Usable fraction of a thermally ageing precursor charge

A precursor charge in a heated bubbler shrinks in two ways: intact molecules leave for the deposition chamber, and intact molecules decompose where they are. This guide derives how long the charge lasts and what fraction of it is delivered intact. At each "Predict" line, cover the text below it and write down your answer before reading on.

1. Premises and symbols

N(t) is the amount of intact precursor in the bubbler at time t, in moles. The charge at the start is N(0) = N₀, and nothing is refilled.

Premise A. The bubbler is held at one constant temperature. Every intact molecule in it has the same chance k dt of decomposing during a short time dt, with a constant k > 0. The decomposition is irreversible, so the amount lost per unit time is kN.

Premise B. Intact precursor is withdrawn at a constant rate F > 0, in moles per unit time, until none is left. If each deposition cycle of length τ takes an amount q, the withdrawal is treated as spread evenly over the cycle, so F = q/τ.

Premise C. There is no other loss. Precursor counts as delivered if it is intact when it leaves the bubbler.

Let T be the time at which the charge is empty. The delivered fraction is

φ = (amount withdrawn up to T) / N₀.

2. The balance

Predict: which terms make up dN/dt, and which of them changes as the bubbler empties?

By premises A to C there are two losses and no gain:

dN/dt = −kN − F, with N(0) = N₀.   (1)

The decomposition term shrinks with N, while the withdrawal term stays fixed.

Predict: does N reach zero in a finite time?

Decomposition alone would give N₀ e^(−kt), which is positive at every finite t. With withdrawal, equation (1) gives dN/dt < −F as long as N > 0. The charge therefore falls faster than the line N₀ − Ft and is empty before the time N₀/F. Because N falls strictly, it reaches zero once, so T is well defined.

3. Solving for the remaining charge

Predict: by what factor can you multiply equation (1) so that the terms with N become a single derivative?

The factor is e^(kt). Moving −kN to the left and multiplying gives

e^(kt) dN/dt + k e^(kt) N = −F e^(kt).

By the product rule the left side is the derivative of N e^(kt):

d/dt [N e^(kt)] = −F e^(kt).

Integrating from 0 to t gives

N(t) e^(kt) − N₀ = −(F/k)(e^(kt) − 1).

Multiplying by e^(−kt) and rearranging gives

N(t) = (N₀ + F/k) e^(−kt) − F/k, for 0 ≤ t ≤ T.   (2)

At t = 0 the two terms F/k cancel and N₀ remains, as required.

4. The time to empty

Predict: set N(T) = 0 in equation (2). Which dimensionless group appears?

The condition is (N₀ + F/k) e^(−kT) = F/k. Multiplying by (k/F) e^(kT) gives

e^(kT) = 1 + kN₀/F.

Define

x = kN₀/F.

This is the time N₀/F that the charge would last without decomposition, divided by the mean molecular lifetime 1/k against decomposition. Taking the logarithm gives

T = ln(1 + x)/k.   (3)

5. The delivered fraction

Predict: the withdrawal rate is constant. What amount has been delivered by time T?

It is the rate times the duration, FT. Dividing by N₀ and inserting equation (3) gives

φ = FT/N₀ = F ln(1 + x)/(kN₀).

Since F/(kN₀) = 1/x, the result is

φ = ln(1 + x)/x.   (4)

6. Closing the material balance

Every mole of the charge is either delivered or decomposed. The decomposed amount can be calculated separately, as the integral of kN over time, and must equal N₀ − FT.

Predict: which two simplifications will equation (3) and the definition of x supply?

Integrating k times equation (2) from 0 to T gives

∫ kN dt = (N₀ + F/k)(1 − e^(−kT)) − FT.

From e^(kT) = 1 + x it follows that 1 − e^(−kT) = x/(1 + x). From the definition of x it follows that N₀ + F/k = (F/k)(1 + x). The product of the two is (F/k)x = N₀. Hence

∫ kN dt = N₀ − FT,

and the balance closes. The decomposed fraction is 1 − φ.

7. How the fraction depends on x

Predict: does φ rise or fall when x grows?

Because the integral of 1/(1 + xu) over u from 0 to 1 is ln(1 + x)/x,

φ = ∫ du/(1 + xu), with u from 0 to 1.

For each u > 0 the integrand falls as x grows, so φ falls too. A larger charge, a faster decomposition and a slower withdrawal all raise x and lower the delivered fraction.

For small x, the expansion ln(1 + x) = x − x²/2 + … gives

φ = 1 − x/2 + …

The factor 1/2 has a direct reading. To lowest order in k, the charge falls linearly from N₀ to zero during the time N₀/F, so its mean is N₀/2. The decomposed amount is then k(N₀/2)(N₀/F) = N₀x/2.

The expansion for small x, cut off after its linear term, is plotted here against x together with the full fraction of equation (4); φ depends on x alone, so no other parameter has to be fixed. The two curves merge towards x = 0, and the straight line falls increasingly below the full result as x grows. At x = 2 the line reaches zero, while the full delivered fraction is still 0.549.

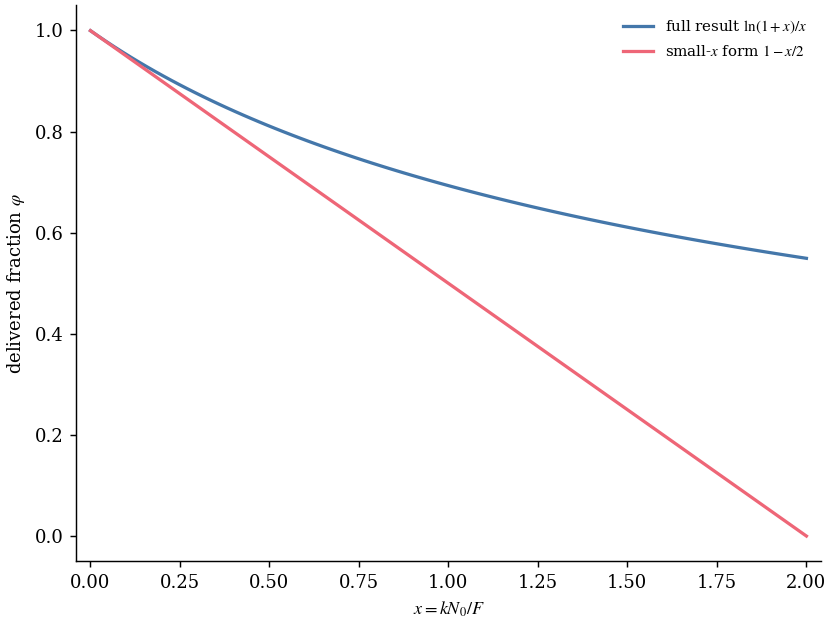

For large x, the logarithm grows more slowly than x, and φ tends to zero.

8. What a larger charge buys

Keep k and F fixed. The delivered amount is D = FT = (F/k) ln(1 + kN₀/F).

Predict: if you add a little more precursor at the start, what share of the addition is delivered?

Differentiating D with respect to N₀ gives

dD/dN₀ = 1/(1 + x) = e^(−kT).

This is the probability that a molecule exposed to decomposition alone survives until T. The small addition extends the supply at its end, and only the part that has survived until then can do so.

Now double the charge, which replaces x by 2x. The supply time grows by

ΔT = (1/k) ln[(1 + 2x)/(1 + x)].   (5)

Since 1 + 2x < 2(1 + x), the gain is less than (ln 2)/k, the half-life of decomposition. Since 1 + 2x < (1 + x)², the gain is also less than T. Doubling the charge therefore never doubles the supply time when k > 0.

9. Numerical illustration: tetrakis(dimethylamido)titanium in a heated bubbler

The molecule is Ti[N(CH₃)₂]₄, with one Ti, four N, eight C and twenty-four H atoms. From the atomic masses 47.867 amu, 14.007 amu, 12.011 amu and 1.008 amu, in that order, its molar mass is 224.18 g/mol.

The bubbler is filled with 100 g of intact precursor. Each cycle lasts τ = 10 s. The withdrawal per cycle is assumed to be q = 10⁻⁶ mol, and the decomposition constant at the bubbler temperature is assumed to be k = 2 × 10⁻⁷ s⁻¹. The results below are those of this model bubbler.

The initial amount is N₀ = 0.446 mol and the withdrawal rate is F = q/τ = 1.00 × 10⁻⁷ mol/s. Therefore

x = kN₀/F = 0.892.

Predict: without decomposition this charge would last N₀/F = 51.6 days. Estimate how many of those days remain, then compare.

Equation (3) gives T = 36.9 days, or 3.19 × 10⁵ cycles. Equation (4) gives

φ = ln(1 + x)/x = 0.715.

Of the initial mass, 71.5 g leaves as intact precursor and 28.5 g decomposes in the bubbler.

Predict: how many days does a doubled charge add?

Equation (5) gives ΔT = 22.4 days, which is less than the half-life of 40.1 days. The delivered fraction of the doubled charge is ln(1 + 2x)/(2x) = 0.574.